# Centre density of a slab thickened through four subband openings

Take one slab of free electrons between hard walls, with a flat potential inside and the temperature at zero. Let it thicken from 0.48 to 1.4 nm while electrons are added to hold the mean density $n$ at 180 nm⁻³, roughly that of aluminium. The walls push electrons inward, so the density at the centre exceeds $n$ by a fraction $\delta$, the green curve in panel (b).

That curve also counts electrons by parity. Odd subbands have an antinode at the centre and even ones a node, so $\delta = 2f_{\rm odd}-1$, where $f_{\rm odd}$ is the share of electrons in odd subbands. As the slab passes the first dotted line, subband 4 starts to fill. It takes a growing share of the electrons and places none at the centre, and the green curve turns down. Subband 5 turns it up again.

Panel (a) shows the same alternation in space. Follow the dashed centre line: at the first dotted line it runs along a ridge of density, and at the second it lies in a paler trough between two ridges.

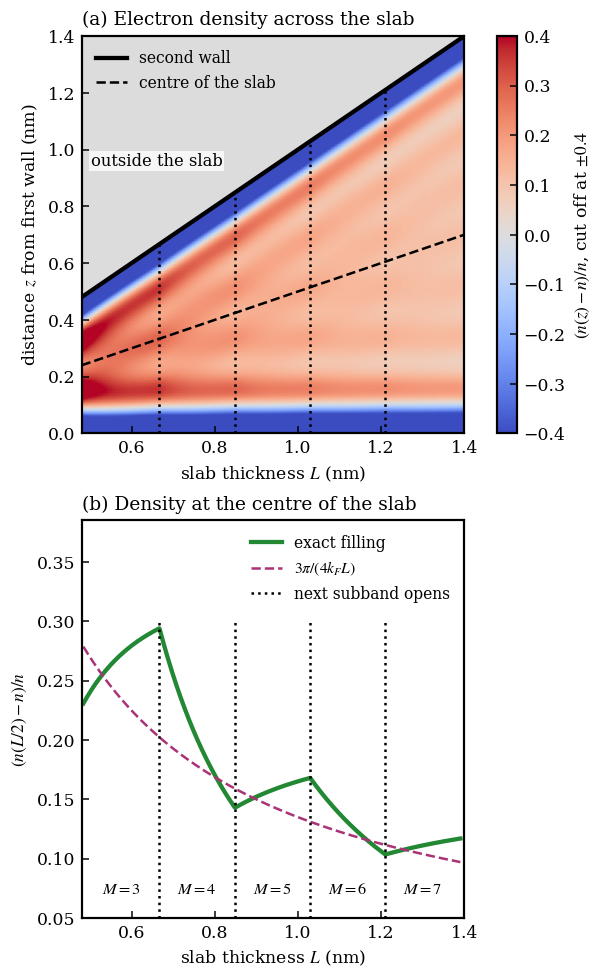

The corners of the green curve are the sharpest points to read. Thicknesses are good to about 0.005 nm, heights to about 0.002 and differences to about 0.003. The dashed curve is the leading thick-slab law, $\delta_0=3\pi/(4k_FL)$, with $L$ the thickness and $k_F=17.47$ nm⁻¹ the bulk Fermi wavevector.

| Subband opening | $L$ (nm) | green, $\delta$ | dashed, $\delta_0$ | $\delta-\delta_0$ | $(\delta-\delta_0)L^2$ (nm²) |
|---|---|---|---|---|---|
| 4 | 0.67 | 0.294 | 0.202 | +0.092 | +0.041 |
| 5 | 0.85 | 0.143 | 0.159 | −0.016 | −0.012 |
| 6 | 1.03 | *read it* | 0.131 | … | … |
| 7 | 1.21 | 0.104 | 0.112 | −0.008 | −0.012 |

Complete the third row from the figure. Its last entry should match that of the first row within the reading error, just as the fourth row matches the second.

## What the last column shows

**The shell effect fades one order faster than the trend.** The dashed law falls as $1/L$. The departures at corners of the same kind fall as $1/L^2$, since multiplying by $L^2$ makes them nearly constant. Two corners of each kind would be thin evidence alone, but the subband sum gives the same power. When subband $q$ opens, it reduces to

$$\delta=\frac{3\,(q^2\pm q)}{4X^3},\qquad X=\frac{k_FL}{\pi},$$

with plus for even $q$ and minus for odd.

**The departures are lopsided, by about three to one.** The formula separates two causes. The term $\pm q$ is the parity swing, which for thick slabs tends to $\pm 3/(4X^2)$ and favours neither side. The term $q^2$ carries the slab's own Fermi wavevector, $k=\pi q/L$ at an opening. Confinement raises $k$ above $k_F$, with $q\simeq X+\tfrac14$, so the smooth part of $\delta$ lies above the dashed curve by about $3/(8X^2)$.

Since $(\pi/k_F)^2=0.0323$ nm², the swing contributes $\pm0.024$ nm² to the last column and the shift $+0.012$ nm². Together they give $+0.036$ at even openings and $-0.012$ at odd ones. The odd corners already sit at their limit within the reading error, while the even ones are still slightly above theirs.

The green curve therefore oscillates about a line higher than the dashed one. The size of that offset records the raised Fermi level, so a plot of density alone carries information about energy.

**The odd subbands always hold the majority.** At the first corner, $f_{\rm odd}=(1+0.294)/2\approx 65\,\%$; at the last, it is about 55 %. Your reading for the third row gives the share at the opening of subband 6. Even at the minima the odd share stays above one half, because the series starts with $j=1$, the fullest subband, and each even subband holds fewer electrons than the odd one just below it.

All this belongs to electrons that don't repel one another. In a real metal, screening holds the interior density close to that of the positive background, so the values of $\delta$ in the table should not be carried over to a self-consistent film.